FIRST-ORDER DIRECT PERTURBATION THEORY AND THE PAULI ENERGY, WITH H2+ AT R = 2 BOHR

Statement

Conventions. Hartree atomic units are used, so c = 1/α. One electron moves in the potential V = −Σ_A Z_A/r_A of clamped point nuclei. The rest energy is subtracted, p = −i∇, σ denotes the Pauli matrices and H0 = p²/2 + V. The nuclear repulsion is left out of V and of E0; as a constant added to both it would cancel in V − E0 and in H0 − E0.

Let φ0 be a normalised eigenfunction of H0 with energy E0, and let χ0 = σ·p φ0/2. The leading relativistic shift of direct perturbation theory (DPT) is

E2(DPT) = α² ⟨χ0|V − E0|χ0⟩.   (1)

It contains neither a delta function nor p⁴. The Pauli expression for the same shift is

E2(Pauli) = α² [ −(1/8)⟨p²φ0|p²φ0⟩ + (1/8)⟨φ0|∇²V|φ0⟩ + (1/4)⟨φ0|σ·(∇V × p)|φ0⟩ ].   (2)

If a normalised trial function φ replaces φ0 in both, with χ = σ·p φ/2 and any real number E0, then

E2(DPT) − E2(Pauli) = (α²/4) Re ⟨p²φ|(H0 − E0)φ⟩.   (3)

The right side vanishes when φ is an eigenfunction of H0 with eigenvalue E0.

Trial functions are taken to be continuous, with bounded first derivatives, square-integrable ∇²φ and exponential decay. These premises admit cusps at the nuclei. The first term of (2) is read as the squared norm of p²φ, and ∇²V = 4π Σ_A Z_A δ(r_A).

Problem 1. The Lévy-Leblond limit

Write the Dirac spinor as (φ, αχ). Show that its equations have a finite limit for α → 0, and that this limit is the Schrödinger equation with χ0 = σ·p φ0/2.

Solution. The two rows of the Dirac equation are

Vφ + c σ·p (αχ) = Eφ,
c σ·p φ + (V − 2c²)(αχ) = E(αχ).

Since cα = 1, the first row loses its factor c. Multiplying the second row by α gives the pair

Vφ + σ·p χ = Eφ,   (4)
σ·p φ − 2χ + α²(V − E)χ = 0.   (5)

The parameter α now enters through the last term of (5). Setting it to zero gives

Vφ0 + σ·p χ0 = E0φ0,  σ·p φ0 = 2χ0.   (6)

The components of p commute, so (σ·p)² = p². Inserting χ0 in the first equation of (6) gives (p²/2 + V)φ0 = E0φ0. The norm of the spinor, ⟨φ|φ⟩ + α²⟨χ|χ⟩, tends to ⟨φ0|φ0⟩ = 1.

Problem 2. The first-order energy

Derive (1) from (4) to (6). Assume that E, φ and χ tend to E0, φ0 and χ0 for α → 0, and that the matrix elements below tend to their limits.

Solution. Project (4) on φ0 and (5) on χ0, then add:

⟨φ0|Vφ⟩ + ⟨φ0|σ·p χ⟩ + ⟨χ0|σ·p φ⟩ − 2⟨χ0|χ⟩ + α²⟨χ0|(V − E)χ⟩ = E⟨φ0|φ⟩.

Move σ·p to the left in both places and use (6). The first and third terms combine to ⟨Vφ0 + σ·p χ0|φ⟩ = E0⟨φ0|φ⟩. The second and fourth combine to ⟨σ·p φ0 − 2χ0|χ⟩ = 0. What remains is

E − E0 = α² ⟨χ0|(V − E)χ⟩ / ⟨φ0|φ⟩.   (7)

No power of α has been dropped up to this point. Dividing by α² and letting α → 0 turns the right side into ⟨χ0|V − E0|χ0⟩, because ⟨φ0|φ0⟩ = 1. This is (1).

If E0 is degenerate, φ0 in this derivation is the limit of the Dirac solution considered.

Problem 3. A real orbital

Let φ be a real orbital f times a constant normalised spin function s. Show that

E2(DPT) = (α²/4) ∫ (V − E0)|∇f|² dτ,   (8)

that the integral converges at the nuclei, and that the ground state of a one-electron ion of nuclear charge Z gives −α²Z⁴/8.

Solution. Here χ = −(i/2)(σ·∇f)s. For a real vector g, (σ·g)² = g². Hence χ†χ = |∇f|²/4 at each point, and (8) follows. No spin-orbit term is left.

Near a nucleus |∇f| is bounded and V grows as 1/r_A. The volume element contributes r_A², so the integrand tends to zero there as r_A.

For the ion, f = (Z³/π)^(1/2) e^(−Zr), |∇f|² = Z²f², ⟨1/r⟩ = Z and E0 = −Z²/2. Therefore

E2(DPT) = (α²/4) Z² (−Z² + Z²/2) = −α²Z⁴/8.

The Dirac ground level of a point nucleus is [√(1 − α²Z²) − 1]/α². Its expansion −Z²/2 − α²Z⁴/8 − … has the same term in α².

Problem 4. From DPT to Pauli

Prove (3) for a trial function φ that need not be an eigenfunction.

Solution. Insert χ = σ·p φ/2 in (1):

E2(DPT) = (α²/4) [ ⟨σ·p φ|V|σ·p φ⟩ − E0⟨φ|p²|φ⟩ ].   (9)

Move the left σ·p to the right. On a sphere of radius ε around a nucleus the surface term is of order ε² · (1/ε), so it vanishes for ε → 0. The product rule and σ_iσ_j = δ_ij + i Σ_k ε_ijk σ_k give, away from the nuclei,

σ·p (V σ·p φ) = V p²φ − ∇V·∇φ − iσ·(∇V × ∇φ).

The last term equals σ·(∇V × p)φ. Multiply by φ†, integrate and take the real part. With the density ρ = φ†φ the middle term becomes

−(1/2) ∫ ∇V·∇ρ dτ = 2π Σ_A Z_A ρ(A) = (1/2)⟨φ|∇²V|φ⟩.

The value at the nuclei comes from the surface term of this second partial integration: ∇V grows as 1/r_A², which cancels the area of the small sphere. Thus

⟨σ·p φ|V|σ·p φ⟩ = Re⟨p²φ|Vφ⟩ + (1/2)⟨∇²V⟩ + ⟨σ·(∇V × p)⟩.   (10)

Insert (10) in (9) and subtract (2). The Darwin and spin-orbit terms cancel:

E2(DPT) − E2(Pauli) = (α²/4) [ Re⟨p²φ|Vφ⟩ + (1/2)⟨p²φ|p²φ⟩ − E0⟨p²φ|φ⟩ ].

The bracket is Re⟨p²φ|(p²/2 + V − E0)φ⟩, which proves (3).

The Cauchy-Schwarz inequality turns (3) into a bound:

|E2(DPT) − E2(Pauli)| ≤ (α²/4) ‖p²φ‖ ‖(H0 − E0)φ‖.

The two forms therefore approach each other when the residual (H0 − E0)φ tends to zero in norm while ‖p²φ‖ stays bounded.

Problem 5. One centre with a wrong exponent

For one nucleus of charge Z take f = (ζ³/π)^(1/2) e^(−ζr) and E0 = ⟨f|H0|f⟩. Evaluate both energies and confirm (3).

Solution. The expectation values are ⟨1/r⟩ = ζ, ⟨1/r²⟩ = 2ζ² and ⟨p²⟩ = ζ², so E0 = ζ²/2 − Zζ. Equation (8) gives

E2(DPT) = (α²/4) ζ² (−Zζ − E0) = −α²ζ⁴/8.

From p²f = (2ζ/r − ζ²)f follows ‖p²f‖² = 8ζ⁴ − 4ζ⁴ + ζ⁴ = 5ζ⁴. The Darwin term is (α²/8) · 4πZ · ζ³/π = α²Zζ³/2. Hence

E2(Pauli) = α² (−5ζ⁴/8 + Zζ³/2),
E2(DPT) − E2(Pauli) = (α²/2) ζ³ (ζ − Z).

For the right side of (3), (H0 − E0)f = (ζ − Z)(1/r − ζ)f. Then

⟨p²f|(H0 − E0)f⟩ = (ζ − Z)(4ζ³ − 2ζ³ − ζ³ + ζ³) = 2ζ³(ζ − Z),

and the factor α²/4 reproduces the difference. It vanishes at ζ = Z, where f is the eigenfunction.

Problem 6. Formulas for H2+

Nuclei A and B of unit charge are a distance R apart. Let a and b be normalised 1s functions with exponent ζ on A and B. Take φ = (a + b)/√(2(1 + S)) with S = ⟨a|b⟩, and E0 = ⟨φ|H0|φ⟩. Express E2(DPT), E2(Pauli) and the right side of (3) through one- and two-centre integrals.

Solution. Put w = ζR and use r_A = (R/2)(ξ + η), r_B = (R/2)(ξ − η), with ξ from 1 to ∞ and η from −1 to 1. After integration over the angle about the axis the volume element is 2π(R³/8)(ξ² − η²) dξ dη. Direct integration gives

S = e^(−w)(1 + w + w²/3)
κ = ⟨a|1/r_A|b⟩ = ζ(1 + w)e^(−w)
J = ⟨a|1/r_B|a⟩ = [1 − (1 + w)e^(−2w)]/R
Q = ⟨a|1/(r_A r_B)|b⟩ = 2ζ²e^(−w)
P = ⟨a|1/(r_A r_B)|a⟩ = ζ²(1 − e^(−2w))/w.

Two further integrals keep a logarithm Λ = ln[(ξ + 1)/(ξ − 1)] after the step over η. The first contains the angle θ between the directions from A and from B to the electron, with cos θ = (ξ² + η² − 2)/(ξ² − η²):

G = ⟨a|cos θ (1/r_A + 1/r_B)|b⟩ = ζw² ∫₁^∞ e^(−wξ) [2(ξ² − 1)Λ − 2ξ] dξ
M = ⟨a|1/r_A²|b⟩ = ζ²w ∫₁^∞ e^(−wξ) [2ξΛ − 2] dξ.

DPT form. The gradients satisfy |∇a|² = ζ²a² and ∇a·∇b = ζ²ab cos θ. Equation (8) becomes

E2(DPT) = (α²/4) [ −ζ²(ζ + J + G)/(1 + S) − E0 t ],  t = ⟨p²⟩.   (11)

Pauli form. Write p²φ = −ζ²φ + 2ζu with u = (a/r_A + b/r_B)/√(2(1 + S)). The products needed are ⟨φ|u⟩ = (ζ + κ)/(1 + S) and ⟨u|u⟩ = (2ζ² + Q)/(1 + S). They give

t = −ζ² + 2ζ(ζ + κ)/(1 + S)
n = ‖p²φ‖² = ζ⁴ − 4ζ³(ζ + κ)/(1 + S) + 8ζ⁴(1 + e^(−w))/(1 + S)
E0 = t/2 − (ζ + J + 2κ)/(1 + S).

The density at each nucleus is ζ³(1 + e^(−w))²/[2π(1 + S)]. Half the expectation value of ∇²V is therefore D = 2ζ³(1 + e^(−w))²/(1 + S). The spin-orbit term of (2) vanishes for a real orbital with constant spin: its expectation value must be real, while the integrand −i f s†σs·(∇V × ∇f) is imaginary. So

E2(Pauli) = (α²/4)(−n/2 + D).   (12)

Residual form. With ⟨u|V|φ⟩ = −(2ζ² + P + M + Q)/(1 + S), the right side of (3) is

(α²/4) { n/2 + [ζ²(ζ + J + 2κ) − 2ζ(2ζ² + P + M + Q)]/(1 + S) − E0 t }.   (13)

Problem 7. H2+ at R = 2 bohr

Evaluate (11), (12) and (13) for ζ = 1 and for the exponent that minimises E0 between ζ = 1 and ζ = 2. Decide whether equality of the two shifts proves that φ is an eigenfunction.

Solution. The minimum lies at ζ = 1.239. Energies E0 are electronic, in hartree; shifts are in microhartree.

Quantity | ζ = 1 | ζ = 1.239
E0 | -1.05377 | -1.08651
E2(DPT), from (11) | -3.073 | -8.359
E2(Pauli), from (12) | 0.465 | -12.562
DPT minus Pauli | -3.538 | 4.204
Residual form (13) | -3.538 | 4.204

The last two rows agree, as (3) requires. These shifts belong to the two trial functions; they are not the shift of the H2+ eigenfunction.

At ζ = 1 the two forms differ even in sign: the DPT shift is negative and the Pauli shift is positive. At the optimised exponent both are negative, and the Pauli shift is the lower one.

The two curves cross between ζ = 1 and the exponent that minimises E0, which the vertical line marks at ζ = 1.239. They show E2(DPT) from (11) and E2(Pauli) from (12) as functions of ζ, with R fixed at 2 bohr.

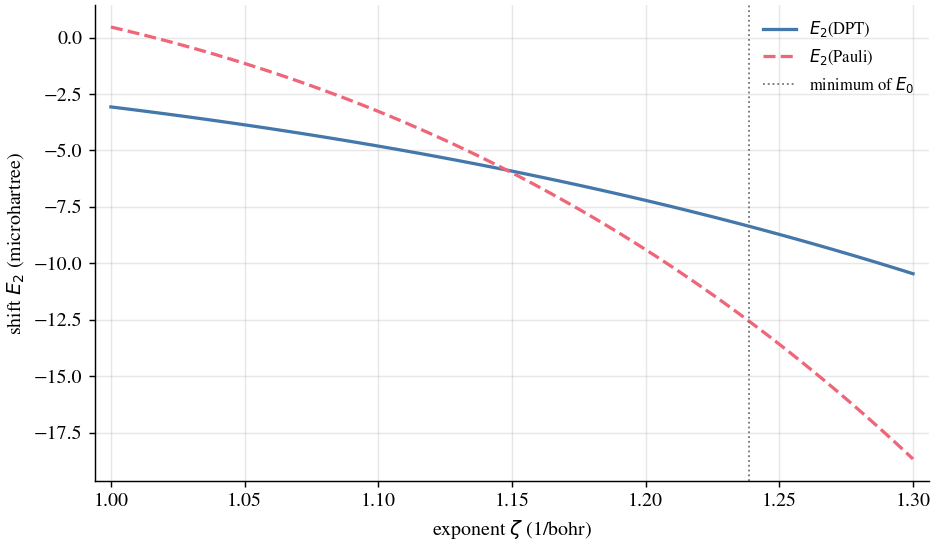

The difference is thus negative at ζ = 1 and positive at the optimised exponent. It is a continuous function of ζ, so it is zero for some exponent in between. Yet φ is an eigenfunction for no ζ. Two conditions would have to hold together:

• At nucleus A the 1/r_A terms of (H0 − E0)φ must cancel. This requires ζ = 1 + e^(−ζR), which is less than 2.
• On the plane r_A = r_B = r, (H0 − E0)φ = [−ζ²/2 − E0 + (ζ − 2)/r]φ. This vanishes for all r on the plane if and only if ζ = 2 and E0 = −2.

They contradict each other. Equality of E2(DPT) and E2(Pauli) is therefore necessary for an eigenfunction, but not sufficient. By (3) it states that the residual has no real overlap with p²φ, not that the residual is zero.